Critical thickness of a deeply buried layer and of an alternating multilayer

Student: A strained layer of thickness h lies under a thick cap. The cap is unstrained, so it stores no misfit energy. Why should it change the critical thickness at all?

Lecturer: Because it changes the dislocation that must be made. Let me fix the model first.

(a) All layers are linear, isotropic elastic solids with the same shear modulus G and Poisson ratio ν. Strains are small, and I keep first order in them.
(b) The layer is flat, wide and coherent. The substrate below it and the cap above it are unstrained and so thick that I treat the surroundings as infinite. The misfit f is the magnitude of the relative difference between the natural lattice parameters of layer and substrate. The layer's in-plane strain therefore has magnitude f.
(c) A dislocation threads through substrate, layer and cap. Its segment inside the layer can glide without friction. The arms in substrate and cap stay where they are.
(d) The lines left behind by this glide are long compared with h, so the energy of their ends no longer changes as the segment advances.

The critical thickness h_c is the thickness at which a small advance dx of the segment neither costs nor releases energy. We need the work done by the misfit stress and the energy of the new line.

Student: Start with the stress. Why isn't it just Young's modulus times f?

Lecturer: Because the layer is strained in two directions and free to relax in the third. Let ε be the in-plane strain, equal in both directions, and let σ be the in-plane stress. The stress normal to the layer is zero. Hooke's law with Young's modulus 2(1+ν)G gives

2(1+ν)G ε = σ − νσ,

so

σ = 2(1+ν)G ε/(1−ν).   (1)

For the buried layer I put in the magnitude ε = f. Whether the layer is compressed or stretched decides the direction of glide, as we'll see.

Student: But the segment glides on an inclined plane. Surely you need the shear stress resolved on that plane.

Lecturer: Yes, and the inclination also changes the area that is swept. Take x along the new interface line, y in the interface perpendicular to that line, and z normal to the interface. Let the glide plane make an angle φ with the interface, and let θ be the angle between the Burgers vector and the x axis. Both angles lie between 0 and π/2. The Burgers vector, of length b, lies in the glide plane:

b-vector = b (cos θ, sin θ cos φ, sin θ sin φ),
plane normal n = (0, −sin φ, cos φ).

Define λ as the angle between the Burgers vector and the y axis. Then

cos λ = sin θ cos φ.   (2)

The stress has components σ along xx and yy and zero elsewhere. Its traction on the glide plane is (0, −σ sin φ, 0). The scalar product with the Burgers vector is −σ b sin φ cos λ.

The segment spans the layer along the glide plane, so its length is w = h/sin φ. Advancing by dx, it sweeps the area w dx. The work has the magnitude

dW = (σ b sin φ cos λ)(h/sin φ) dx = σ h b cos λ dx.   (3)

Student: The sine cancels. What about the minus sign?

Lecturer: Reversing the glide direction reverses the sign of the work. One of the two directions along x therefore releases the energy (3), for either sign of the strain. We follow that direction.

Student: Now the cost. When the segment moves, I see one misfit dislocation at the lower interface. Where does a second one come from?

Lecturer: Follow the line. It comes down the fixed arm in the cap and reaches the upper interface. It must run along that interface to the displaced segment. It then crosses the layer and runs back along the lower interface to the fixed arm in the substrate. A dislocation line can't end inside a crystal, so both interface pieces are required.

We traverse the two pieces in opposite directions with the same Burgers vector. They are therefore a pair of opposite dislocations, a distance w apart on one glide plane.

Student: Why not let the arm in the cap glide along too? The cap resists with no misfit stress, and the upper line would disappear.

Lecturer: Then a lone line would remain at a depth D below the free surface. The image force pulls it towards the surface with strength K b²/D per unit length, where

K = G(1 − ν cos²θ)/[4π(1−ν)].   (4)

Integrating this force over depth shows that the energy of the lone line grows as K b² ln D. It has no upper bound. The pair has a finite energy at fixed h, so for a sufficiently thick cap the pair costs less. That is what "deeply buried" means in premise (b).

Student: Then show me the energy of the pair. Two opposite dislocations attract each other, so you can't simply add two isolated energies.

Lecturer: I'll get it from that attraction. Split the Burgers vector into a screw part b cos θ and an edge part b sin θ. At a distance s in the glide plane, one line produces these shear stresses:

screw part: G b cos θ/(2π s), acting parallel to the line;
edge part: G b sin θ/[2π(1−ν)s], acting perpendicular to the line.

By the Peach–Koehler law, the glide force per unit length on the other line is each stress times the matching part of its Burgers vector. The magnitude of the attraction is

G b²/(2π s) × [cos²θ + sin²θ/(1−ν)] = 2b²K/s.   (5)

The bracket equals (1 − ν cos²θ)/(1−ν), which gives the K of (4). Pulling the lines apart to the distance w costs the integral of (5). The energy per unit length of the pair is thus

E = 2b²K ln(w/r₀),   (6)

where the length r₀ contains the integration constant, including the core energy.

Student: So you have hidden the unknown part in r₀.

Lecturer: Linear elasticity can't supply it, so it has to be a premise. I choose the core convention r₀ = b/(e sin φ), where e is the base of natural logarithms. With w = h/sin φ,

ln(w/r₀) = ln(e h/b) = ln(h/b) + 1.

Half of the pair energy becomes

T = E/2 = K b² [ln(h/b) + 1].   (7)

Each interface line carries the line tension T, and the advancing segment has to pay for two of them.

Student: Now I can balance it myself. An advance dx releases σ h b cos λ dx and costs E dx. At the critical thickness,

2(1+ν)G f/(1−ν) × h_c b cos λ = G b²(1 − ν cos²θ)/[2π(1−ν)] × [ln(h_c/b) + 1].

G and 1−ν cancel, and so does one factor b.

Lecturer: Divide by what remains in front of h_c:

h_c = b(1 − ν cos²θ)/[4π f (1+ν) cos λ] × [ln(h_c/b) + 1].   (8)

This is the result for the deeply buried layer. Suppose that for an uncapped layer we assign the same T to its single interface line. The right-hand side of the balance is then halved, and 4π in (8) becomes 8π. So it is the second line that enters through the cap.

Student: But h_c appears on both sides. How do I know there is one answer?

Lecturer: Write u = h/b and collect the constants in

Λ = (1 − ν cos²θ)/[4π f (1+ν) cos λ].

Equation (8) says that g(u) = u − Λ(ln u + 1) is zero. Its derivative is 1 − Λ/u, so g falls up to u = Λ and rises afterwards. Take Λ > 1. Then g(1) = 1 − Λ is negative, while g grows without bound both for u → 0 and for u → ∞. There is one root below u = 1 and one above u = Λ.

The lower root means a layer thinner than b, where I don't apply the continuum model. The upper root is h_c. Between h = b and h_c the function g is negative, so the line tension wins and the segment doesn't advance. Above h_c the misfit stress wins.

Student: Now take a stack of alternating layers A and B, equally thick, with no substrate. Each interface still has the full misfit f. Why would the formula change?

Lecturer: Because the strain in a layer does the work, and the two kinds of layer share the misfit. Let the free-standing stack be flat, with no net in-plane force. Let a_A and a_B be the natural lattice parameters, with a_B > a_A, and let ā be their mean. The layers have one common in-plane lattice parameter a. To first order,

ε_A = (a − a_A)/ā,  ε_B = (a − a_B)/ā,

and hence

ε_A − ε_B = (a_B − a_A)/ā = f.   (9)

The layers have equal thickness and equal moduli, so zero net force requires ε_A + ε_B = 0. Together with (9) this gives

ε_A = +f/2,  ε_B = −f/2.   (10)

Student: Then the neighbouring layers push their parts of the thread the opposite way. Doesn't that spoil the balance?

Lecturer: It makes a definition necessary. I ask when the segment in one layer, far from the outer surfaces, starts to glide while the segments in the other layers are held fixed. The swept strip lies inside that one layer, so the work is (3) with the magnitude ε = f/2 in (1). The segment again leaves one line at each of its two interfaces, and their energy is again E. The balance is

(1+ν)G f/(1−ν) × h_c b cos λ = E.

Solving it as before gives

h_c = b(1 − ν cos²θ)/[2π f (1+ν) cos λ] × [ln(h_c/b) + 1].   (11)

Here h_c is the thickness of a single layer, not of a period.

Student: The prefactor is twice that of (8), so the multilayer has twice the critical thickness.

Lecturer: More than twice, because the logarithm grows as well. Let u_c be the upper root for the buried layer. The multilayer needs the upper root of u − 2Λ(ln u + 1). Insert u = 2u_c and use u_c = Λ(ln u_c + 1). What remains is 2Λ[ln u_c − ln(2u_c)], which is negative. Since 2u_c is larger than 2Λ, it lies on the rising side of the function, and the root lies beyond it.

Student: Let's put numbers into the buried case: a Si₁₋ₓGeₓ base layer with x = 0.3, between a Si substrate and a thick Si cap.

Lecturer: First the geometry. The interface is (001) and the glide plane is (111). The interface line runs along [1 −1 0], and the Burgers vector is parallel to [1 0 −1]. The scalar product of these unit vectors gives cos θ = 1/2. The in-interface direction perpendicular to the line is [1 1 0], which gives cos λ = 1/2. As a check on (2), sin θ = √3/2 and cos φ = 1/√3 have the product 1/2.

Student: Silicon is cubic, not isotropic. Which Poisson ratio do you use?

Lecturer: I assign to the whole isotropic model the ratio for a pull along a cube axis of Si. Zero lateral stress means C12 ε_axial + (C11 + C12) ε_lateral = 0, so

ν = C12/(C11 + C12).

The compiled values C11 = 165.64 GPa and C12 = 63.94 GPa (Oses 2018) give ν = 0.279. Using this ν for the alloy layer too is an assumption. I also assume a Burgers vector length b = 0.38 nm and a misfit proportional to composition, f = κx with an assumed κ = 0.042. This gives f = 0.0126.

Student: Then Λ = 9.19, which is above 1, so your root argument applies. The prefactor in (8) is Λb = 3.49 nm.

Lecturer: The upper root is h_c/b = 44.0, and therefore

h_c = 16.7 nm.

Student: Let me put it back. The bracket ln(h_c/b) + 1 is 4.78. Multiplied by the prefactor, it returns 16.7 nm.

Lecturer: So (8) is satisfied. This is the critical thickness of the model base layer, with the assumed b, κ and core convention.

One layer of the free-standing multilayer has more than twice the critical thickness of the deeply buried layer at the same misfit, while an uncapped layer with the same T has the smallest of the three. The plot shows h_c against the Ge fraction x, with b = 0.38 nm, κ = 0.042 and ν = 0.279 held fixed, and the vertical line marks the base layer with x = 0.3. All three thicknesses fall as x, and with it the misfit, increases.

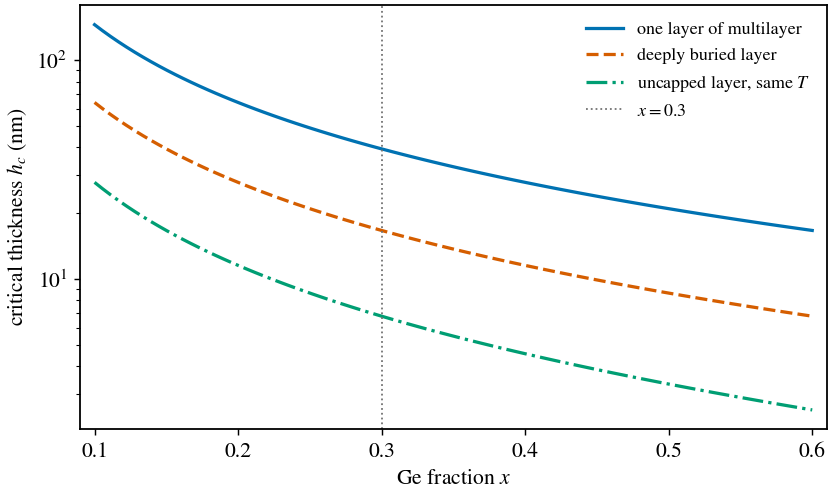

